**Examiner:** In this model, a central atom's energy counts only its three nearest neighbours. Two are always listed; p and q compete for the third place. The parameters are invented. Atom p is held still, while q slides anticlockwise on a frictionless ring beside the centre. Forces are energy slopes, taken with the list held fixed. Start at 0°. What does q feel?

**Student:** Nothing. In panel (a) the purple curve lies above the green line, so q is farther away and p has the place. That lasts until the first black dot.

**Examiner:** Now take q through the first dotted line in panel (b).

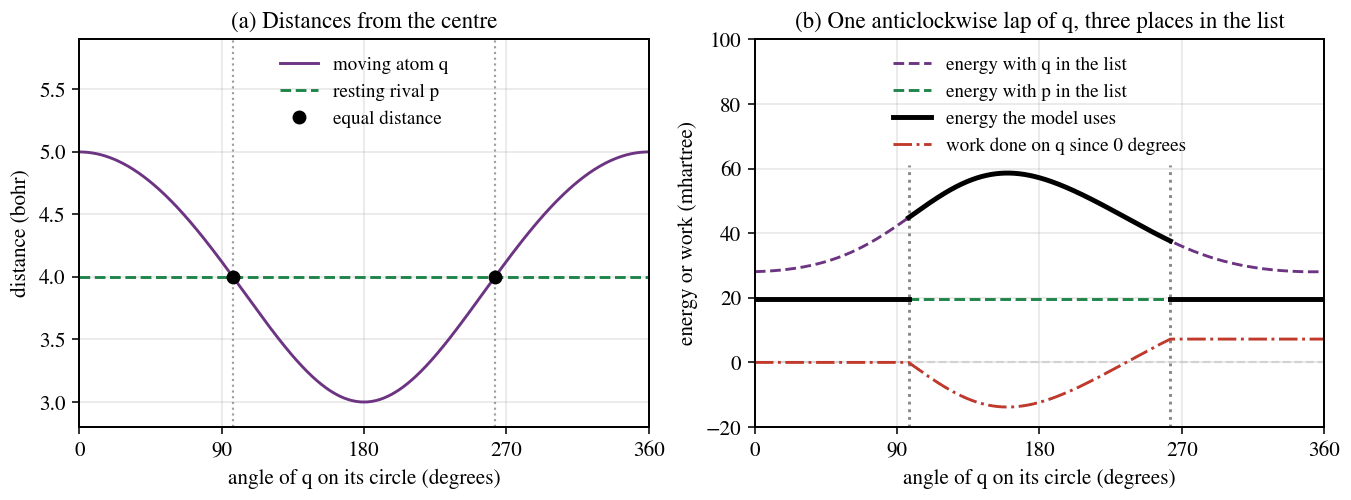

**Student:** The black energy steps up by about 25 millihartree, so q suddenly loses that much kinetic energy.

**Examiner:** Follow the red line through the same place.

**Student:** It bends, but it doesn't step. So q loses nothing at that instant. The force comes from the slope on either side, and the step itself never enters it. From there on q is pushed back, because the black arc climbs.

**Examiner:** For how long?

**Student:** Until the top of the arc, where the red line is lowest. Then q is pushed forward until it leaves the list at the second dotted line.

**Examiner:** Does it merely recover what it lost?

**Student:** It gets more. The arc's right end is lower than its left end, so q descends farther than it climbed. The red line keeps the difference.

**Examiner:** Why do the ends differ? The distance from the centre is the same.

**Student:** The direction isn't. q enters on one side of the ring and leaves on the other, and this energy also depends on the directions of the neighbours.

**Examiner:** And after ten laps?

**Student:** Ten times the final red level: roughly 70 millihartree of extra kinetic energy, with everything back in its starting position. No single-valued potential energy could give such a force.

**Examiner:** Reverse the lap.

**Student:** Then each lap takes the same amount away.